# Channelling stress of a passivated film

## Model and conventions

I consider a film of thickness $h$ bonded to a semi-infinite substrate and covered by a bonded cap of thickness $t$ with a traction-free top. Film, substrate and cap are isotropic and linear elastic, with shear moduli $\mu_f$, $\mu_s$, $\mu_p$ and a common Poisson ratio $\nu$. With $y$ along the film normal, the film carries the uniform biaxial stress $\boldsymbol\sigma=\sigma\,\mathrm{diag}(1,0,1)$, $\sigma>0$.

A threading dislocation glides in the film and cannot enter the substrate or the cap. Advancing parallel to $z$, it lays two straight trailing segments of opposite sense, one in each interface. I want the threshold stress $\sigma_c$ for this motion.

The glide-plane normal $\mathbf n=(\sin\phi,\cos\phi,0)$ makes the angle $\phi$ with the film normal. The Burgers vector makes the angle $\lambda$ with the film normal and $\theta$ with the trailing segments:

$$\mathbf b=b\,(-\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\qquad \cos\lambda=\sin\theta\sin\phi .$$

I take $b\ll t\ll h$ at fixed modulus ratios. The lower segment produces stresses of order $\mu_f b/h$ in the cap. Their work on a cut from the upper segment to the surface is the interaction energy, of order $\mu_f b^2t/h$ per unit length, which drops out as $t/h\to0$. In that limit each segment poses the same problem: a dislocation between a layer 1 of thickness $d$, free on top, and a half-space 2.

- Lower segment, index $s$: $(\mu_1,\mu_2,d)=(\mu_f,\mu_s,h)$.
- Upper segment, index $p$: $(\mu_1,\mu_2,d)=(\mu_p,\mu_f,t)$.

For either pair I put the interface at $y=0$ and define

$$m=\frac{\mu_1\mu_2}{\mu_1+\mu_2},\qquad \gamma=\frac{1-2\nu}{2(1-\nu)},\qquad \beta=\gamma\,\frac{\mu_2-\mu_1}{\mu_1+\mu_2}.$$

## Route 1: energy balance with the real-space field

**Work.** Since $\mathbf b\cdot\mathbf n=0$, the resolved shear stress has magnitude $|\mathbf b\cdot\boldsymbol\sigma\mathbf n|/b=\sigma\cos\phi\cos\lambda$. A unit advance sweeps the area $h/\sin\phi$, so the film stress does the work

$$W=\sigma bh\,\frac{\cos\phi\cos\lambda}{\sin\phi}.\tag{1}$$

**Edge part.** At distances much less than $d$ I treat both solids as half-spaces. I write $\zeta=x+iy=re^{i\omega}$, with solid 1 at $0<\omega<\pi$ and solid 2 at $-\pi<\omega<0$. With $\kappa=3-4\nu$ and a star for complex conjugation, the plane-strain Kolosov–Muskhelishvili formulas are

$$2\mu(u_x+iu_y)=\kappa\Omega-\zeta\,\Omega'^*-\Psi^*,\qquad \Phi=\Omega+\zeta\,\Omega'^*+\Psi^* .$$

The change of $\Phi$ along a path measures the resultant force on it, and $\sigma_{yy}-i\sigma_{xy}=\partial_x\Phi$. The potentials $\Omega_j=A_j\ln\zeta$ and $\Psi_j=B_j^*\ln\zeta$ give

$$2\mu_j(u_x+iu_y)=(\kappa A_j-B_j)\ln r+i\omega(\kappa A_j+B_j)-A_j^*e^{2i\omega},$$

$$\Phi=(A_j+B_j)\ln r+i\omega(A_j-B_j)+A_j^*e^{2i\omega}.$$

The last terms take the same value at $\omega=0,\pm\pi$, so additive constants absorb them on the interface. Continuity of traction requires $A_1+B_1=A_2+B_2$, and zero net force on the core requires $A_1-B_1+A_2-B_2=0$. Hence $B_1=A_2$ and $B_2=A_1$.

Matching the $\ln r$ terms of the displacement, and setting its jump from $\omega=-\pi$ to $\omega=\pi$ equal to $b_e=b_x+ib_y$, gives

$$p_1A_1=p_2A_2=\frac{b_e}{i\pi},\qquad p_1=\frac{\kappa}{\mu_1}+\frac1{\mu_2},\qquad p_2=\frac{\kappa}{\mu_2}+\frac1{\mu_1}.$$

Because $p_1+p_2=4(1-\nu)/m$ and $(p_1-p_2)/(p_1+p_2)=\beta$, the interface traction is

$$\sigma_{xy}+i\sigma_{yy}=\frac{i(A_1+A_2)}{x}=\frac{m\,b_e}{\pi(1-\nu)(1-\beta^2)\,x}.$$

**Screw part.** I set $u_z=c_j\omega$. Traction continuity gives $\mu_1c_1=\mu_2c_2$, and the jump gives $\pi(c_1+c_2)=b_z$. Thus $\sigma_{yz}=mb_z/(\pi x)$.

**Line energy.** The full traction $\mathbf T$ therefore obeys $\tfrac12\,\mathbf b\cdot\mathbf T=K/x$, with

$$K=\frac{\chi\,m\,b^2}{2\pi(1-\nu)},\qquad \chi=\frac{\sin^2\theta}{1-\beta^2}+(1-\nu)\cos^2\theta .\tag{2}$$

Outside the core, $d$ is the one length in the problem, so the free surface multiplies $K/x$ by a function $g(x/d)$ with $g(0)=1$. I assume that $g$ is smooth and decays fast enough for the next integral to converge. The energy per unit length is the work of displacing the faces of a cut along the interface, starting from a core radius $r_0$ of order $b$:

$$E=\int_{r_0}^\infty\frac{K}{x}\,g(x/d)\,dx\ \to\ K\ln\frac{kd}{b}\qquad(r_0/d\to0).$$

The constant $k$ collects $b/r_0$, the shape of $g$ and any core energy.

**Balance.** In steady motion the threading arm keeps its shape and its energy. The advance lowers the total energy when $W>E_s+E_p$, so (1) and (2) give the threshold

$$\boxed{\sigma_c=\frac{\sin\phi}{\cos\phi\cos\lambda}\,\frac{b}{2\pi(1-\nu)h}\left[\chi_s\frac{\mu_f\mu_s}{\mu_f+\mu_s}\ln\frac{k_sh}{b}+\chi_p\frac{\mu_f\mu_p}{\mu_f+\mu_p}\ln\frac{k_pt}{b}\right]}\tag{3}$$

For edge segments ($\theta=\pi/2$), with $\beta^2$ dropped against 1, $\chi_s=\chi_p=1$ and (3) is the Nix channelling stress.

## Route 2: force balance with Fourier compliances

**Driving force.** The Peach–Koehler force on an element of the threading arm is $(\boldsymbol\sigma\mathbf b)\times d\mathbf l$. The stress is uniform, so the total force depends on the arm through its end-to-end vector, whose $y$ component is $h$. Since $\boldsymbol\sigma\mathbf b=\sigma(b_x,0,b_z)$, the force along the channel has magnitude

$$F=\sigma|b_x|h=\sigma bh\cos\lambda\cot\phi .\tag{4}$$

Each trailing segment pulls back with a configurational force equal to its energy per unit length. I obtain that energy from the compliances of the two bodies.

**Layer.** For a mode $e^{iqx}$ with $q>0$, the Airy function $f(y)e^{iqx}$ gives $\sigma_{xx}=f''$, $\sigma_{yy}=-q^2f$ and $\sigma_{xy}=-iqf'$. Hooke's law in plane strain then gives

$$2\mu_1u_x=\frac{(1-\nu)f''+\nu q^2f}{iq},\qquad 2\mu_1u_y=\frac{(1-\nu)f'''}{q^2}-(2-\nu)f' .$$

With $\eta=q(d-y)$, the biharmonic solution that leaves the top free is

$$f=P\,\eta\sinh\eta+Q\,(\eta\cosh\eta-\sinh\eta).$$

The traction applied to the underside is $(T_x,T_y)=(iqf',q^2f)$ at $y=0$. I write $\xi=qd$, $S=\sinh\xi$, $C=\cosh\xi$ and $D=S^2-\xi^2$. Eliminating $P$ and $Q$ leaves $\mathbf u=\mathsf H_1\mathbf T$, with

$$\mathsf H_1=\frac{1-\nu}{\mu_1q}\begin{pmatrix}(SC-\xi)/D& i(\gamma+\xi^2/D)\\ -i(\gamma+\xi^2/D)&(SC+\xi)/D\end{pmatrix}.$$

The antiplane solution $u_z\propto\cosh\eta$ has the compliance $\coth\xi/(\mu_1q)$.

**Joining the bodies.** The half-space compliance $\mathsf H_2$ follows by letting $\xi\to\infty$, replacing $\mu_1$ by $\mu_2$ and reflecting $y$, which reverses the off-diagonal signs. The two bodies carry opposite tractions, so their compliances add for a displacement jump. With $a=m/\mu_1$,

$$\mathsf H_1+\mathsf H_2=\frac{1-\nu}{mq}\,\mathsf M,\qquad \mathsf M=\begin{pmatrix}1-a+a(SC-\xi)/D& i(\beta+a\xi^2/D)\\ -i(\beta+a\xi^2/D)&1-a+a(SC+\xi)/D\end{pmatrix}.$$

The diagonal entries of $\mathsf M^{-1}$ are

$$G_x=\frac{a(SC+\xi)+(1-a)D}{N},\qquad G_y=\frac{a(SC-\xi)+(1-a)D}{N},$$

$$N=a^2(C^2+\xi^2)+2a(1-a)SC+\left[(1-a)^2-\beta^2\right]D-2a\beta\xi^2 .$$

The antiplane stiffness is $mqG_z$, with $G_z=S/[aC+(1-a)S]$.

**Line energy.** I spread the core along the interface with half-width $w$, taking the jump $\mathbf b\,[\tfrac12+\pi^{-1}\arctan(x/w)]$. Its transform for $q>0$ is $\mathbf b\,e^{-qw}/(iq)$. The imaginary off-diagonal entries of $\mathsf M^{-1}$ cancel for real $\mathbf b$, and Parseval's theorem gives

$$E=\frac{m}{2\pi(1-\nu)}\int_0^\infty\left[b_x^2G_x+b_y^2G_y+(1-\nu)b_z^2G_z\right]e^{-2w\xi/d}\,\frac{d\xi}{\xi}.\tag{5}$$

For $\xi\to\infty$, $G_x$ and $G_y$ tend to $1/(1-\beta^2)$ and $G_z$ tends to 1. The bracket thus tends to $b^2\chi$, which reproduces the coefficient $K$ of (2). For $\xi\to0$, $G_x\simeq2\xi/a$, $G_y\simeq2\xi^3/(3a)$ and $G_z\simeq\xi/a$, so the integral converges at long wavelengths.

I write the bracket as $b^2\chi\,G(\xi)$ and split the integral at $\xi=1$. For small $\epsilon$, $\int_1^\infty e^{-\epsilon\xi}\,d\xi/\xi\simeq-\ln\epsilon-\gamma_E$, where $\gamma_E$ is Euler's constant. As $w/d\to0$ this gives $E=K\ln(kd/b)$, with

$$k=\frac{b}{2w}\,e^{J-\gamma_E},\qquad J=\int_0^1G\,\frac{d\xi}{\xi}+\int_1^\infty(G-1)\,\frac{d\xi}{\xi}.\tag{6}$$

**Balance.** Setting the force (4) equal to the two pulls gives

$$\sigma_c\,bh\cos\lambda\cot\phi=K_s\ln\frac{k_sh}{b}+K_p\ln\frac{k_pt}{b}.$$

This is (3), now with both cutoff constants determined.

## What each route assumes

**Both routes** use isotropic linear elasticity with one Poisson ratio, bonded interfaces that stop the dislocation, a uniform film stress and $b\ll t\ll h$. They treat a single dislocation in steady motion, with trailing segments much longer than $h$ and no lattice friction.

**Route 1** compares the energies before and after an advance, so it needs no shape for the threading arm. It derives $K$ from the singular field near the line. It assumes the screening by the free surface through the decay of $g$, and it leaves $k_s$ and $k_p$ undetermined.

**Route 2** balances the resultant forces on the arm and identifies the pull of a segment with its line energy. It derives the screening from the small-$\xi$ behaviour of the layer. Its values of $k_s$ and $k_p$ rest on the assumed arctangent core, with no core energy beyond the elastic energy (5).

## A model of Al on Si under native oxide

I use compiled cubic constants $C_{11}$, $C_{12}$, $C_{44}$: 106.75, 60.41 and 28.34 GPa for Al (Blaschke, room temperature), and 165.64, 63.94 and 79.51 GPa for Si (Oses 2018). As isotropic moduli I take the Voigt averages $\mu=(C_{11}-C_{12}+3C_{44})/5$, which give $\mu_f=$ 26.3 GPa and $\mu_s=$ 68.0 GPa. With the Al bulk modulus $B=(C_{11}+2C_{12})/3$, I assign $\nu=(3B-2\mu_f)/(6B+2\mu_f)=$ 0.345 to all three solids.

The film thickness is $h=$ 500 nm. I assume $b=$ 0.3 nm and $w=$ 0.15 nm, and I represent the oxide by an assumed $t=$ 3 nm and $\mu_p=$ 60 GPa. I also assume a $(1\,1\,1)$ film with $\{1\,1\,1\}\langle1\,1\,0\rangle$ slip on an inclined plane and $\mathbf b$ out of the film plane. Then $\cos\phi=1/3$, $\cos\lambda=\sqrt{2/3}$ and $\theta=\pi/3$, and the orientation factor in (3) is $2\sqrt3$.

Equations (2) and (6) give:

| Segment | $m$ (GPa) | $\beta$ | $\chi$ | $k$ | $E$ (eV/nm) |
|---|---|---|---|---|---|
| Film–substrate | 19.0 | 0.105 | 0.922 | 0.629 | 16.6 |
| Cap–film | 18.3 | −0.0926 | 0.920 | 0.825 | 4.84 |

From (3), the model's channelling stress is $\sigma_c=$ 79.3 MPa. Evaluating (5) at finite $w/d$ gives 80.2 MPa. The Nix form, with $\chi_s=\chi_p=1$ and the same cutoff constants, gives the higher value 86.0 MPa. Doubling $w$ halves both cutoff constants and lowers (3) by 12.0 MPa.

The cap thickness enters (3) through a logarithm, so a cap with 0.60 % of the film's thickness supplies 23 % of the model's channelling stress.

The threshold (3) climbs by 19.5 MPa per decade of cap thickness, above the constant 61.4 MPa due to the lower segment alone. The curves show $\sigma_c$ against $t$ for $h=$ 500 nm, $w=$ 0.15 nm and $\mu_p=$ 60 GPa, with the other parameters unchanged. The result of (5) at finite $w/d$ departs from (3) only for the thinnest caps, where $t$ is no longer large against the core, while the Nix form lies higher throughout.

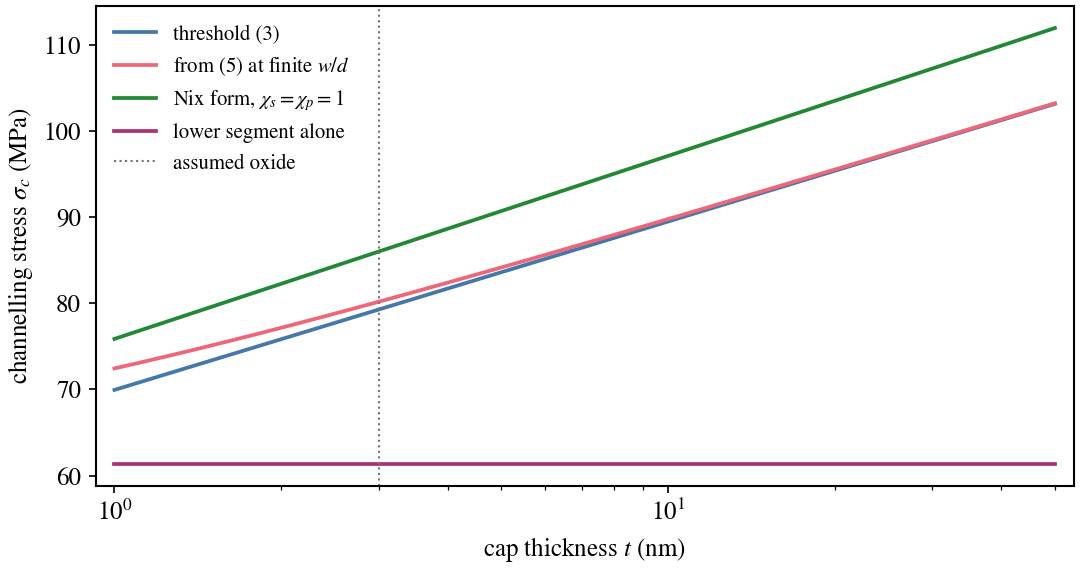

